# Three short formulas for the peak field in a p–n junction

Where semiconductor rich in mobile holes meets semiconductor rich in mobile electrons, some of each cross over and leave fixed charges behind. These create an electric field, strongest at the boundary. Three short formulas estimate that peak, $E_m$, and each has a range where it is the best of the three.

Two of them take $E_m^2$ to be proportional to a voltage. One uses the whole built-in voltage $V_{bi}$. The other subtracts $2kT/q$, about 52 mV at room temperature, because the charged layer has soft edges: mobile carriers linger there and cancel some of the fixed charge.

The third ignores voltage. If the hole-rich side is doped far more heavily, its holes flood the boundary and set the field themselves. The field's stress, $\varepsilon E_m^2/2$ (with $\varepsilon$ the permittivity), then approaches the pressure of the hole gas deep in that side, $N_a kT$, divided by $e\approx2.718$.

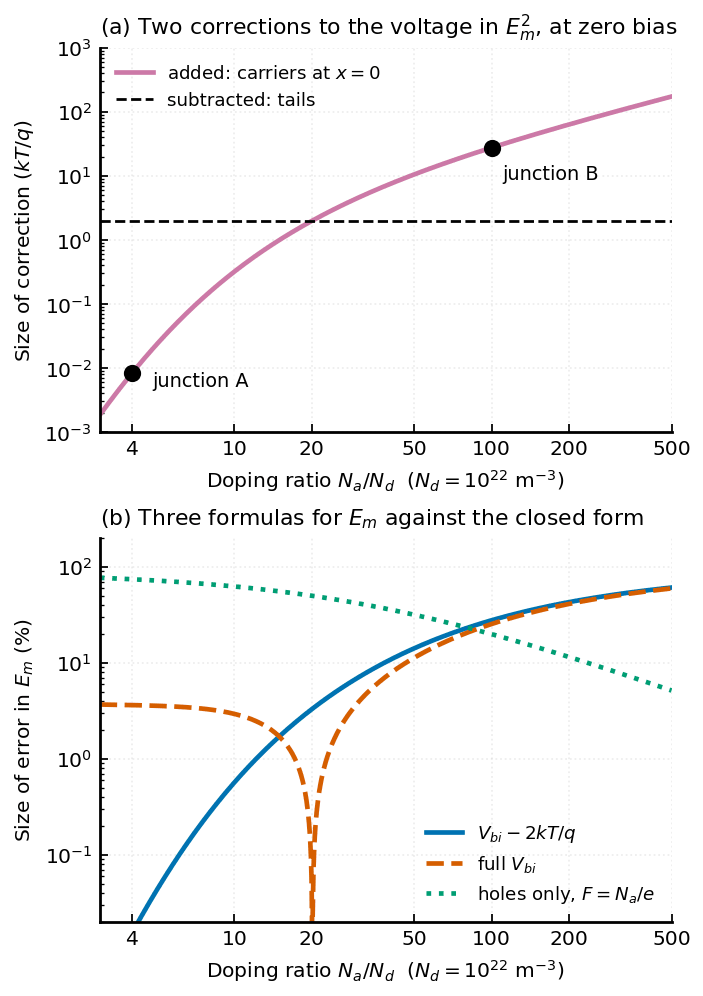

The lower panel compares all three with a fuller formula that also counts the carriers at the boundary. The junction is an idealized one: a sharp doping step, no applied voltage, and carriers dilute enough to behave as a classical gas, which needs checking at the heavily doped end. $N_a$ and $N_d$ are the dopings of the hole-rich and electron-rich sides.

Follow the lowest curve from left to right. Blue leads first, then dashed orange, then dotted green.

Orange owes its lead to a cancellation. Go straight up from its sharp dip to the upper panel, and you arrive where the two corrections are equal. Leaving out both is harmless there. To the left of the dip the full-voltage formula gives too strong a field, to the right too weak a one. Reverse bias would drive carriers away from the boundary and move the cancellation to a larger doping ratio, so the dip is no fixed property of the materials.

Junction B shows how the balance is lost. Its built-in voltage is $32.2\,kT/q$. Subtract 2 for the soft edges, then add the pink curve's value, roughly 28, and the effective voltage is about $58\,kT/q$. The full-voltage formula therefore gives

$$\sqrt{32.2/58}\approx0.75$$

of the proper field, a quarter too little. The orange curve at B's doping ratio agrees.

Being best is not the same as being good. Blue's lead at small ratios is worth having: near junction A its error drops off the bottom of the panel. But look at the height where orange hands over to green. No short formula is accurate there, and the boundary carriers have to be counted explicitly. Green earns its place only further right, where the holes increasingly set the field alone.